# Competitive ion yield in atmospheric-pressure ionisation mass spectrometry

## 1. Premises and notation

A carrier gas holds impurities $i=1,\dots,m$ with number densities $n_i$. A packet of ions, all of one primary species, is formed in it at time $0$. The packet reacts until time $t>0$ and is then sampled into a mass spectrometer.

- **P1, start.** At time $0$ the packet holds $N$ primary ions and no impurity ions.
- **P2, transfer.** In a short time $\mathrm ds$ a primary ion passes its charge to impurity $i$ with probability $k_i n_i\,\mathrm ds$. The rate coefficient $k_i$ has the dimension volume per time and is constant along the path.
- **P3, irreversibility.** An impurity ion neither returns its charge nor passes it to another impurity.
- **P4, constant neutrals.** Each $n_i$ is constant during the reaction time. Section 7 bounds the depletion caused by charge transfer.
- **P5, common loss.** Walls and neutralisation remove ions of every species with the same frequency $\lambda(s)\ge 0$, which may vary with time but has a finite integral.
- **P6, equal detection.** Ions of every species are sampled and counted with the same efficiency.

Let $N_0(s)$ and $N_i(s)$ be the mean numbers of primary ions and of ions of impurity $i$ at time $s$. The ion fractions are

$$f_0=\frac{N_0}{M},\qquad f_i=\frac{N_i}{M},\qquad M=N_0+\sum_{j=1}^m N_j .$$

The denominator includes the primary ions that have not reacted. The total transfer frequency is

$$S=\sum_{j=1}^m k_j n_j ,\qquad S>0 .$$

## 2. From ion numbers to ion fractions

By P2, P3 and P5 the balances are

$$\frac{\mathrm dN_0}{\mathrm ds}=-(S+\lambda)N_0,\qquad
\frac{\mathrm dN_i}{\mathrm ds}=k_i n_i N_0-\lambda N_i .$$

Add them all. Each transfer removes one primary ion and creates one impurity ion, so the transfer terms cancel:

$$\frac{\mathrm dM}{\mathrm ds}=-\lambda M .$$

Hence $M(s)=N\exp\left(-\int_0^s\lambda\,\mathrm ds'\right)>0$, and division by $M$ is allowed. The quotient rule gives

$$\frac{\mathrm df_i}{\mathrm ds}
=\frac{1}{M}\frac{\mathrm dN_i}{\mathrm ds}-\frac{N_i}{M^2}\frac{\mathrm dM}{\mathrm ds}
=k_i n_i f_0-\lambda f_i+\lambda f_i
=k_i n_i f_0 .$$

The same steps for the primary ion give

$$\frac{\mathrm df_0}{\mathrm ds}=-(S+\lambda)f_0+\lambda f_0=-S f_0 .$$

The common loss lowers the total signal but drops out of the fractions.

## 3. Solution

**Primary ion.** Multiply its equation by $e^{Ss}$:

$$\frac{\mathrm d}{\mathrm ds}\left(f_0e^{Ss}\right)=0 .$$

By P1, $f_0(0)=1$, so

$$f_0(s)=e^{-Ss}.$$

**Impurity ions.** By P1, $f_i(0)=0$. Integrate from $0$ to $t$:

$$f_i(t)=k_i n_i\int_0^t e^{-Ss}\,\mathrm ds .$$

The integral is elementary, and the yield is

$$\boxed{\,f_i(t)=\frac{k_i n_i}{S}\left(1-e^{-St}\right)\,}$$

**Sum rule.** Since $\sum_i k_i n_i=S$,

$$f_0+\sum_i f_i=e^{-St}+\left(1-e^{-St}\right)=1 .$$

**Reading of the factors.** The bracket is the fraction of surviving ions that have transferred their charge. The ratio $k_i n_i/S$ is the share of these transfers that goes to impurity $i$. For two impurities with $k_jn_j>0$,

$$\frac{f_i}{f_j}=\frac{k_i n_i}{k_j n_j},$$

which contains neither $t$ nor the other impurities.

## 4. Short and long reaction times

Define

$$g(S)=\int_0^t e^{-Ss}\,\mathrm ds=\frac{1-e^{-St}}{S},\qquad g(0)=t,$$

so that $f_i=k_i n_i\,g(S)$.

**Short times.** For $u\ge0$, $0\le 1-e^{-u}\le u$. Therefore

$$0\le 1-\frac{g(S)}{t}=\frac1t\int_0^t\left(1-e^{-Ss}\right)\mathrm ds\le\frac1t\int_0^t Ss\,\mathrm ds=\frac{St}{2}.$$

For $St\ll1$ this gives

$$f_i\simeq k_i n_i t .$$

Each impurity then responds as if it were alone. The relative shortfall $1-g(S)/t$ depends on $St$ alone and rises strictly with it, from 0 towards 1. It is therefore small if and only if $St$ is small.

**Long times.** For $St\gg1$ the exponential vanishes and

$$f_i\simeq\frac{k_i n_i}{S}.$$

The yield is now set by competition. If all densities are multiplied by the same factor, this limiting yield does not change.

**Cross-sensitivity.** Differentiate under the integral:

$$g'(S)=-\int_0^t s\,e^{-Ss}\,\mathrm ds<0 .$$

For $j\ne i$ it follows that

$$\frac{\partial f_i}{\partial n_j}=k_i n_i k_j\,g'(S)\le0 .$$

Adding impurity $j$ lowers the signal of a present impurity $i$ whenever $k_j>0$, although $n_i$ is unchanged.

## 5. When the response is linear in one density

Hold all other densities fixed and write

$$x=k_i n_i,\qquad a=\sum_{j\ne i}k_j n_j,\qquad f_i=x\,g(a+x).$$

At vanishing $n_i$ the slope of the response is

$$\left.\frac{\partial f_i}{\partial n_i}\right|_{n_i=0}=k_i\,g(a).$$

The straight line with this slope is $x\,g(a)$. The relative shortfall of the yield below it is

$$\delta=1-\frac{g(a+x)}{g(a)}
=\frac{\int_0^t e^{-as}\left(1-e^{-xs}\right)\mathrm ds}{\int_0^t e^{-as}\,\mathrm ds}.$$

With $1-e^{-xs}\le xs$,

$$0\le\delta\le x\,\bar s(a),\qquad
\bar s(a)=\frac{\int_0^t s\,e^{-as}\,\mathrm ds}{\int_0^t e^{-as}\,\mathrm ds}.$$

For $a>0$, integration by parts gives for the numerator

$$\int_0^t s\,e^{-as}\,\mathrm ds=-\frac{t\,e^{-at}}{a}+\frac{1-e^{-at}}{a^2}.$$

Division by $(1-e^{-at})/a$ yields

$$\bar s(a)=\frac1a-\frac{t}{e^{at}-1}.$$

Two bounds follow.

1. The last term is positive before subtraction, so $\bar s<1/a$.
2. The weight $e^{-as}$ does not increase with $s$. Pair the points $s=t/2+u$ and $s=t/2-u$ with $0\le u\le t/2$. The later point has no more weight than the earlier one, so the mean obeys $\bar s\le t/2$. For $a=0$ equality holds.

Hence, for $a>0$,

$$0\le\delta\le k_i n_i\,\min\left(\frac t2,\frac1a\right).$$

Either of two conditions makes the response linear in $n_i$:

- $k_i n_i t\ll1$: few primary ions are lost to impurity $i$ itself.
- $k_i n_i\ll a$: the other impurities dominate the transfer.

Neither condition requires $St\ll1$. A trace impurity can have a straight calibration line in a gas where another impurity consumes most primary ions. The slope of that line is $k_i g(a)$ and changes with the other impurities. The condition $St\ll1$ secures more: the slope is then close to $k_i t$, whatever the composition within that condition.

For a single impurity, $a=0$ and $f_i=1-e^{-k_i n_i t}$. The conditions $k_i n_i t\ll1$ and $St\ll1$ then coincide.

## 6. Densities from measured fractions

Let $0<f_0<1$. The primary fraction gives the total frequency,

$$S=-\frac{\ln f_0}{t}.$$

Insert $1-e^{-St}=1-f_0$ into the yield and solve for the density:

$$\boxed{\,n_i=\frac{f_i}{k_i t}\,\frac{-\ln f_0}{1-f_0}\,}$$

The second factor corrects for the primary ions consumed by all impurities together. As $f_0\to1$ it tends to 1, and the short-time rule returns.

**Spread of reaction times.** Suppose the sampled ions have a distribution $w(t)$ of reaction times, normalised to 1, with finite mean $\bar t>0$. Let $w$ be the distribution among the ions that are counted. At each reaction time the composition is that of section 3, so the averages are

$$\bar f_0=\int_0^\infty w(t)\,e^{-St}\,\mathrm dt,\qquad
\bar f_i=\frac{k_i n_i}{S}\left(1-\bar f_0\right).$$

The ratio $\bar f_i/\bar f_j$ keeps its value $k_i n_i/(k_j n_j)$. The exponential is convex, so Jensen's inequality gives $\bar f_0\ge e^{-S\bar t}$, or

$$-\frac{\ln\bar f_0}{\bar t}\le S .$$

The inversion formula with $\bar t$ in place of $t$ therefore gives a density no larger than the true one. For the distribution $w=e^{-t/\bar t}/\bar t$ the averaged yield is

$$\bar f_i=\frac{k_i n_i\bar t}{1+S\bar t}.$$

## 7. Depletion of the neutral impurities

Let the packet rest in the gas with a total ion density of at most $\rho$. Charge transfer is taken as the sole process that removes neutral impurities. The density of primary ions is at most $\rho$, so for a varying $n_i(s)$

$$\frac{\mathrm dn_i}{\mathrm ds}\ge-k_i\rho\,n_i .$$

Integration gives $n_i(t)\ge n_i(0)\,e^{-k_i\rho t}$, and hence

$$1-\frac{n_i(t)}{n_i(0)}\le1-e^{-k_i\rho t}\le k_i\rho t .$$

The relative depletion of impurity $i$ is thus small if $k_i\rho t\ll1$. This condition does not contain $n_i$.

## 8. Illustration: oxygen and water traces in nitrogen

**Model.** Nitrogen at 300 K and 10⁵ Pa is treated as an ideal gas. One nitrogen ion species is the primary ion, and P1 to P6 are taken to hold. The assumed parameters are:

- rate coefficient for oxygen: $k_{\mathrm O}$ = 5 × 10⁻¹⁰ cm³/s
- rate coefficient for water: $k_{\mathrm W}$ = 2 × 10⁻⁹ cm³/s
- reaction time: $t$ = 1 ms
- ion density: $\rho$ = 10⁷ cm⁻³

The results below are those of this model.

**Densities.** The total density is $n=p/(k_{\mathrm B}T)$ = 2.41 × 10¹⁹ cm⁻³. An impurity of amount fraction $c_i$ has $n_i=c_i n$. Oxygen has $c_{\mathrm O}$ = 10⁻⁹ in both cases. Water has $c_{\mathrm W}$ = 10⁻¹⁰ in the dry case and 5 × 10⁻⁸ in the wet case.

**Neutral depletion.** The larger of the two bounds $k_i\rho t$ is that for water, 2.00 × 10⁻⁵.

**Yields.** For each case, $St=(k_{\mathrm O}c_{\mathrm O}+k_{\mathrm W}c_{\mathrm W})\,n\,t$, and the fractions follow from section 3.

| Quantity | Dry | Wet |
|---|---|---|
| $St$ | 0.0169 | 2.43 |
| $f_0$ | 0.983 | 0.0884 |
| $f_{\mathrm O}$ | 0.0120 | 0.00454 |
| $f_{\mathrm W}$ | 0.00479 | 0.907 |
| $c_{\mathrm O}$ from $f_{\mathrm O}/(k_{\mathrm O}nt)$ | 9.92 × 10⁻¹⁰ | 3.76 × 10⁻¹⁰ |
| $c_{\mathrm O}$ from the inversion of section 6 | 1.00 × 10⁻⁹ | 1.00 × 10⁻⁹ |

The oxygen content is the same in both columns, yet the added water reduces the oxygen ion fraction to 0.379 of its dry value. The short-time rule reads this loss of signal as a loss of oxygen. The inversion formula recovers the oxygen content in both cases.

The plot below shows the three ion fractions against the water content, with $c_{\mathrm O}$ = 10⁻⁹, $t$ = 1 ms and the other parameters of the model held fixed. At low water content $f_{\mathrm W}$ rises in proportion to $c_{\mathrm W}$ and $f_{\mathrm O}$ is almost level. Around the marked content, where $k_{\mathrm W}n_{\mathrm W}t=1$, the water curve bends towards 1, while the primary and oxygen fractions turn downwards.

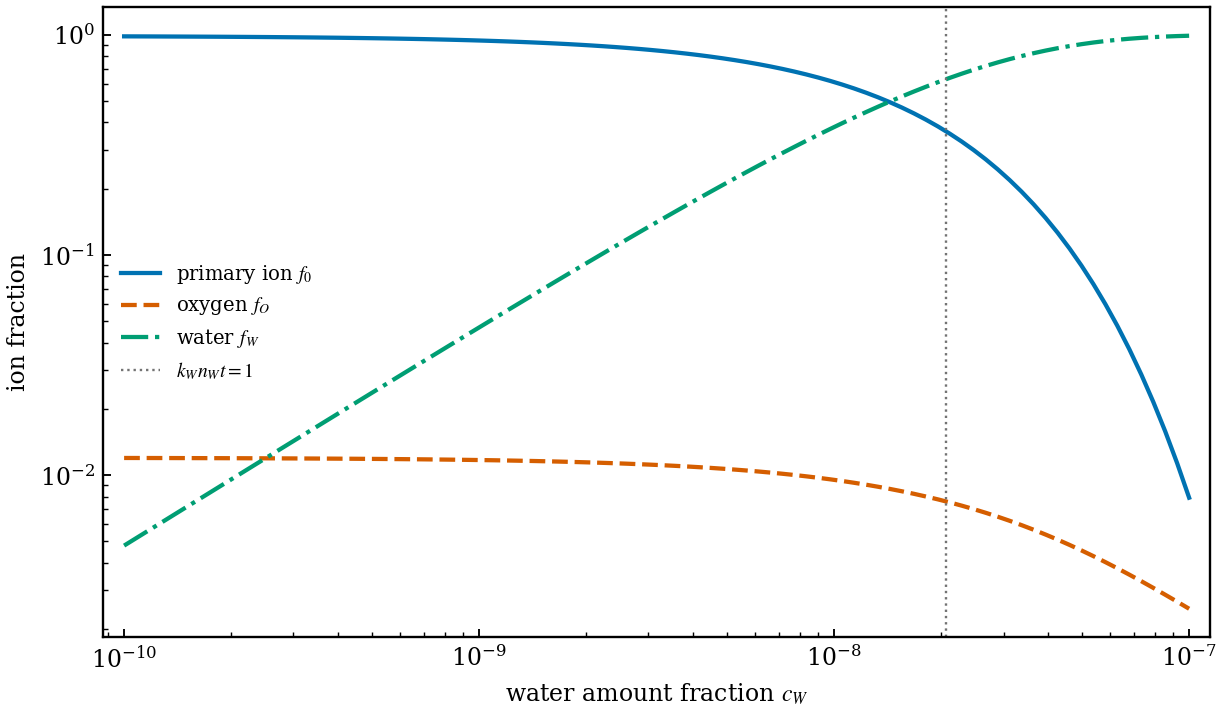

**Linearity in the wet gas.** Here $St>1$, so the short-time condition is not met. The shortfall of the oxygen response below its own straight line is nevertheless $\delta$ = 0.00380, within the bound $k_{\mathrm O}n_{\mathrm O}\bar s$ = 0.00381. Since $g$ decreases, $\delta$ rises with the oxygen content. At this water content the oxygen response is therefore straight to that accuracy up to $c_{\mathrm O}$ = 10⁻⁹. Its slope at vanishing oxygen is 0.377 times the short-time slope $k_{\mathrm O}t$.